**Hyperpolarisation terms for an ion and an atom: comments in the margin**

The line under comment is the induction energy of a neutral S-state atom at distance R from a point charge q, through order R⁻⁸:

U = −αq²/(2R⁴) − α₂q²/(2R⁶) + Bq³/(2R⁷) − [α₃q²/2 + γq⁴/24]/R⁸   (1)

The terms with B and γ are the hyperpolarisation terms. For the hydrogen atom B = −213/2 and γ = 10665/8 in atomic units. Each comment below supplies the reasoning for one part of this line.

**[1] To "an atom and a point charge": the premises**

Atomic units are used (ħ = mₑ = e = 4πε₀ = 1); energies are in hartree Eh and lengths in bohr a₀. The ion is a fixed point charge q at the origin, without internal structure. The nucleus of the atom is fixed at distance R on the positive z axis. Electrons are not exchanged between the two, and the part of the electron cloud at or beyond distance R from its own nucleus is left out of account, so that the potential of the ion may be expanded about the nucleus.

The Hamiltonian H₀ of the free atom is spin-independent and invariant under rotations and inversion. Its state ψ₀ is an S state of definite parity, without orbital degeneracy. "Energy" means the terms of the Rayleigh–Schrödinger series, order by order.

**[2] To "field and field gradient": where a sign is easily lost**

With φ the potential of the ion, the conventions are F_a = −∂φ/∂x_a and F_ab = ∂F_b/∂x_a, both taken at the nucleus. From φ = q/|x| it follows on the z axis that

F_z = q/R²,   F_zz = −2q/R³,   F_xx = F_yy = q/R³.   (2)

For positive q the field points away from the ion and weakens along its own direction. This is why F_zz is negative. The sum F_xx + F_yy + F_zz vanishes, as Laplace's equation demands.

For an electron at r, measured from the nucleus, with polar angle θ from the z axis, the interaction is −q/|Rẑ + r|. For r < R the Legendre expansion gives

−q/|Rẑ + r| = Σ_l w_l r^l P_l(cos θ),   w_l = −q(−1)^l/R^(l+1).   (3)

Hence w₁ = q/R² = F_z and w₂ = −q/R³ = F_zz/2. The l = 0 terms of all electrons add up to minus the energy of the nucleus in the same potential, because the atom is neutral, and drop out.

**[3] To "through order R⁻⁸": why no other terms occur**

A contribution of order n in the perturbation is an atomic constant times w_l₁w_l₂…w_lₙ, with every l at least 1. It therefore varies as qⁿ and as R to the power −Σ(l_i + 1). Since H₀ is invariant and ψ₀ is not degenerate, rotating or inverting the external potential leaves the energy unchanged. Each contribution must therefore be an invariant formed from multipole fields of ranks l₁, l₂, …, lₙ.

One factor: a field with l ≥ 1 has no invariant linear in it. The first-order energy is zero.

Two factors: by Schur's lemma a bilinear invariant requires l₁ = l₂. The pairs (1,1), (2,2) and (3,3) give R⁻⁴, R⁻⁶ and R⁻⁸. The constants α_l are defined by the energy −α_l w_l²/2, with α₁ = α, which gives the terms in q² of (1).

Three factors: the sets with a power no higher than 8 are (1,1,1), (1,1,2), (1,1,3) and (1,2,2). Inversion multiplies a contribution by (−1) to the power Σl_i, so the sets with an odd sum vanish. What is left is (1,1,2), which gives R⁻⁷.

Four factors: (1,1,1,1) gives R⁻⁸, and every other set gives a higher power. Five or more factors give at least R⁻¹⁰.

**[4] To "−(1/6) B_ab,cd F_a F_b F_cd": what B means**

The third-order energy of the set (1,1,2) is written, with summation over repeated indices, as

U₃ = −(1/6) B_ab,cd F_a F_b F_cd.   (4)

This defines B_ab,cd, which is symmetric in ab, and symmetric and traceless in cd. A trace part would multiply F_cc = 0, so it may be set to zero.

The factor 1/6 becomes clear from the quadrupole moment Θ_cd = ½Σe_i(3x_c x_d − r²δ_cd), where e_i are the charges. The gradient enters the interaction as −(1/3)Θ_cd F_cd. By the Hellmann–Feynman theorem, the change of energy with the gradient is the expectation value of −(1/3)Θ_cd dF_cd. Comparison with (4) gives the quadrupole induced by a uniform field as

Θ_cd = ½ B_ab,cd F_a F_b.   (5)

For a field along z this reads Θ_zz = ½BF², with B = B_zz,zz.

**[5] To "= +Bq³/(2R⁷)": the factor from the transverse gradients**

Inserting F_zz alone into (4) gives Bq³/(3R⁷), which is too small, because F_xx and F_yy contribute as well. The tensor of an S state is isotropic, hence of the form

B_ab,cd = p δ_ab δ_cd + s(δ_ac δ_bd + δ_ad δ_bc).

Both products in the bracket have the same coefficient owing to the symmetry in cd. Setting the trace over cd to zero gives 3p + 2s = 0. With B = p + 2s one finds s = 3B/4 and p = −B/2. Therefore B_zz,xx = B_zz,yy = −B/2, and (4) becomes

U₃ = −(1/6)F_z²[B F_zz − (B/2)(F_xx + F_yy)] = −(1/4)B F_z² F_zz.   (6)

The last step uses F_xx + F_yy = −F_zz. Inserting (2) gives

U₃ = −(1/4)B(q²/R⁴)(−2q/R³) = +Bq³/(2R⁷).   (7)

The term is odd in q. If B is negative, it lowers the energy near a positive ion and raises it near a negative one.

**[6] To "−γq⁴/(24R⁸)"**

For the set (1,1,1,1) the field is all that matters. The definition is U₄ = −(1/24)γ_abcd F_a F_b F_c F_d. With the field along z this is −γF_z⁴/24, where γ = γ_zzzz, and F_z = q/R² gives

U₄ = −γq⁴/(24R⁸).   (8)

It is even in q. The ratio of (8) to (7) is

U₄/U₃ = −γq/(12BR).   (9)

**[7] To "third order and fourth order": which wave functions are needed**

Let V be the perturbation and E₁ = 0. The corrections ψ₁, ψ₂, … are real and taken orthogonal to ψ₀. The perturbation equations are

(H₀ − E₀)ψ₁ = −Vψ₀
(H₀ − E₀)ψ₂ = −Vψ₁ + E₂ψ₀
(H₀ − E₀)ψ₃ = −Vψ₂ + E₂ψ₁ + E₃ψ₀

and Eₙ = ⟨ψ₀|V|ψₙ₋₁⟩. In E₃ = ⟨ψ₀|V|ψ₂⟩ replace Vψ₀ by −(H₀ − E₀)ψ₁, let H₀ − E₀ act on ψ₂ instead, and use the second equation. The same steps with ψ₃ give E₄. The results are

E₃ = ⟨ψ₁|V|ψ₁⟩,   E₄ = ⟨ψ₁|V|ψ₂⟩ − E₂⟨ψ₁|ψ₁⟩.   (10)

**[8] To "for hydrogen": turning the equations into polynomials**

For the hydrogen ground state, with a fixed nucleus, ψ₀ = e^(−r)/√π and E₀ = −1/2. Write a correction as fψ₀. Since ∇ψ₀ = −ψ₀r̂, the product rule gives (H₀ − E₀)(fψ₀) = ψ₀Lf, with Lf = −½∇²f + ∂f/∂r. On a power of r this is

L(r^k P_l) = {k r^(k−1) − ½[k(k+1) − l(l+1)] r^(k−2)} P_l.   (11)

For V = r^l P_l the first-order function is

f_l = −[r^l/l + r^(l+1)/(l+1)] P_l.   (12)

To verify this, apply (11). The power r^l has the coefficient −1, as required. The power r^(l−1) receives −1 from the first term and +1 from the second. The power r^(l−2) has the coefficient zero.

Averages over ψ₀² of powers of r are ⟨rⁿ⟩ = (n+2)!/2^(n+1), and the angular average of P_l² is 1/(2l+1). The second-order energy ⟨r^l P_l f_l⟩ = −α_l/2 then gives

α_l = [2/(2l+1)]·[⟨r^(2l)⟩/l + ⟨r^(2l+1)⟩/(l+1)].   (13)

Thus α = 9/2, α₂ = 15 and α₃ = 131.25. In a field of unit strength E₂ = −9/4.

**[9] To "B = −213/2"**

Put V = w₁rP₁ + w₂r²P₂ and ψ₁ = (w₁f₁ + w₂f₂)ψ₀ into the first formula of (10). The part proportional to w₁²w₂ has the coefficient

T = ⟨f₁² r²P₂⟩ + 2⟨f₁ rP₁ f₂⟩.   (14)

The factor 2 arises because f₂ may stand on either side of V. Both terms contain the angular average of P₁²P₂, which is 2/15. The radial parts are

⟨r²(r + r²/2)²⟩ = ⟨r⁴ + r⁵ + r⁶/4⟩ = 180
⟨r(r + r²/2)(r²/2 + r³/3)⟩ = ⟨r⁴/2 + 7r⁵/12 + r⁶/6⟩ = 109.6875

Hence T = (2/15)(180 + 2 × 109.6875) = 53.25. Since w₁²w₂ = −q³/R⁷, the energy is −Tq³/R⁷. Comparison with (7) gives

B = −2T = -106.5.   (15)

**[10] To "γ = 10665/8"**

Now V = r cos θ, that is, a field of unit strength. With f₁ = −(r + r²/2)cos θ, the second equation of comment [7] for ψ₂ = gψ₀ becomes

Lg = (r² + r³/2)cos²θ − 9/4.

Write cos²θ = 1/3 + (2/3)P₂ and g = g₀ + h₂P₂. The two parts obey

L g₀ = (r² + r³/2)/3 − 9/4,   L(h₂P₂) = (2/3)(r² + r³/2)P₂.

Comparing powers of r from the highest downwards, with (11), gives

g₀ = r⁴/24 + r³/4 + 3r²/4 − k,   h₂ = r⁴/12 + 5r³/12 + 5r²/8.   (16)

In g₀ the constant term −9/4 is matched by the term 3r²/4 alone, so no linear term is needed. In h₂ the term in r² yields no constant, because k(k+1) = l(l+1) for k = l = 2, and the series stops. The constant k is fixed by ⟨g₀⟩ = 0:

k = ⟨r⁴/24 + r³/4 + 3r²/4⟩ = 5.0625.

This constant must not be dropped, because the second formula of (10) was derived for ψ₂ orthogonal to ψ₀.

The averages needed are

J₀ = ⟨(r² + r³/2)g₀⟩ = 113.953125
J₂ = ⟨(r² + r³/2)h₂⟩ = 222.421875
N = ⟨f₁²⟩ = ⟨r² + r³ + r⁴/4⟩/3 = 5.375

With the angular average 1/5 of P₂², (10) gives

E₄ = −J₀/3 − (2/15)J₂ + (9/4)N = -55.546875.   (17)

Since E₄ = −γ/24, the result is γ = 1333.125.

**[11] To the sign of B: a second route**

Equation (5) allows B to be found from the quadrupole that a uniform field induces, with no gradient present. The electron has charge −1, so Θ_zz is the expectation value of −r²P₂. To second order in the field,

Θ_zz = −F²[2⟨r²P₂ g⟩ + ⟨f₁² r²P₂⟩].

The correction to the norm does not matter here, because ⟨r²P₂⟩ vanishes in ψ₀. The bracket contains

2⟨r²P₂ g⟩ = (2/5)⟨r⁶/12 + 5r⁵/12 + 5r⁴/8⟩ = 29.25
⟨f₁² r²P₂⟩ = (2/15)⟨r⁴ + r⁵ + r⁶/4⟩ = 24

Their sum is 53.25, which equals T. So Θ_zz = −TF² = ½BF², in agreement with (15). The sign has a plain reading: the field elongates the electron cloud along its own axis, which makes Θ_zz negative, and a negative Θ_zz on the axis through a positive charge lowers the energy.

**[12] To the bracket at R⁻⁸: γ shares this power**

A fit of the R⁻⁸ coefficient to γ alone would be wrong, since the octupole polarisability α₃ enters at the same power. For hydrogen and q = 1 the two parts are α₃/2 = 65.625 and γ/24 = 55.547, so the octupole part is the larger. For q = 2 they are 2α₃ = 262.5 and 2γ/3 = 888.75, and the order is reversed. The two parts differ in their dependence on q, as q² and q⁴, and can be separated by it.

**[13] To the use of the line: a magnesium atom and Mg²⁺**

Take a magnesium atom and a Mg²⁺ ion in a sputtering plasma, at R = 1 nm and with q = 2. The atom is modelled as an S-state atom with the assumed values α = 70, B = −8000 and γ = 100000 in atomic units. The atomic units are e²a₀²/Eh for α, e³a₀⁴/Eh² for B and e⁴a₀⁴/Eh³ for γ. The ion is modelled as a point charge, and the premises of comment [1] are assumed for the pair.

The distance is R = 18.90 a₀, and the field at the atom is 2.88 V/nm. The terms are

dipole induction, −αq²/(2R⁴): −29.9 meV
hyperpolarisation with B, +Bq³/(2R⁷): −1.01 meV
hyperpolarisation with γ, −γq⁴/(24R⁸): −0.112 meV

All three lower the energy. The γ term is 0.110 times the B term, as (9) gives, and the two hyperpolarisation terms together amount to 0.0376 of the dipole term. In this model they add −1.12 meV to the interaction energy.

The ratio of the two hyperpolarisation terms together to the dipole term is plotted against the distance R for point charges q = 2 and q = -2, with α = 70, B = −8000 and γ = 100000 in atomic units held fixed. Near the positive charge the ratio is positive, so the hyperpolarisation deepens the attraction; near the negative charge it is negative and weakens it. The effect is smaller in size for the negative charge, because there the γ term opposes the B term, and for both charges it fades as R grows.

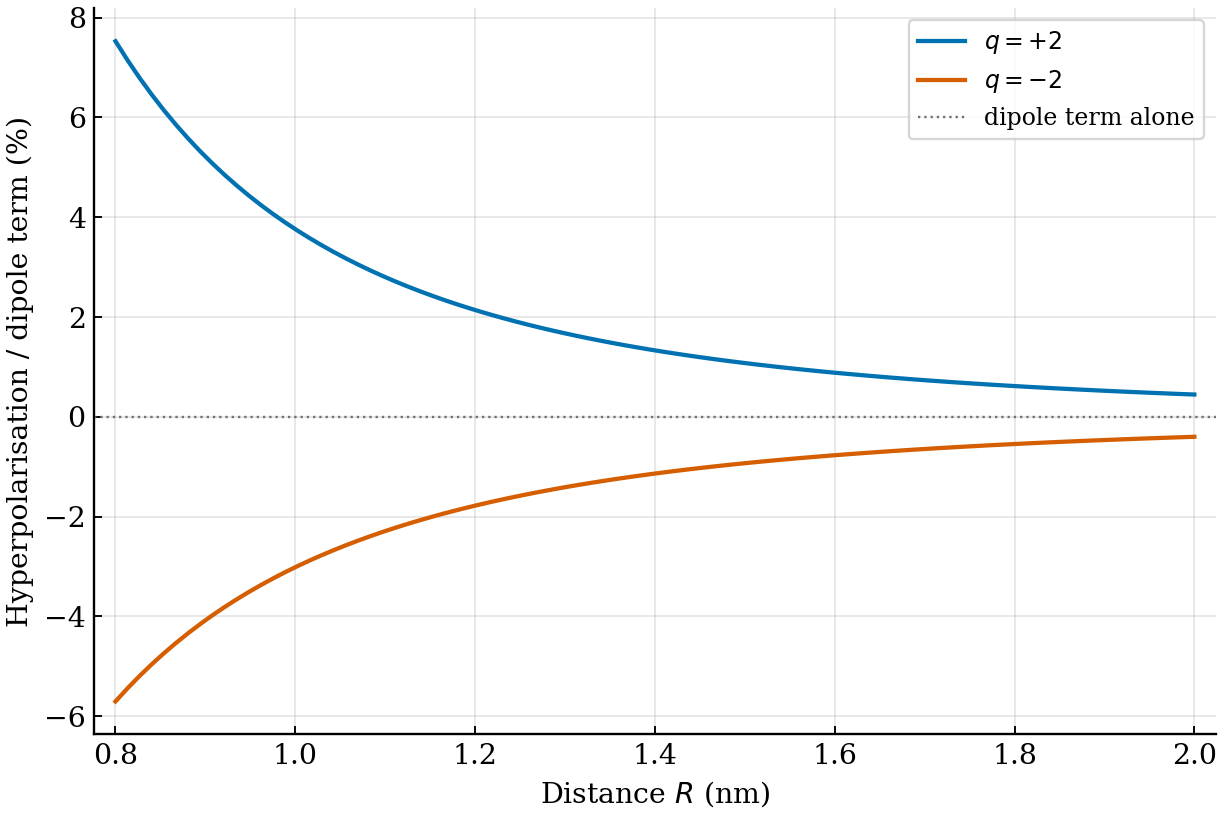

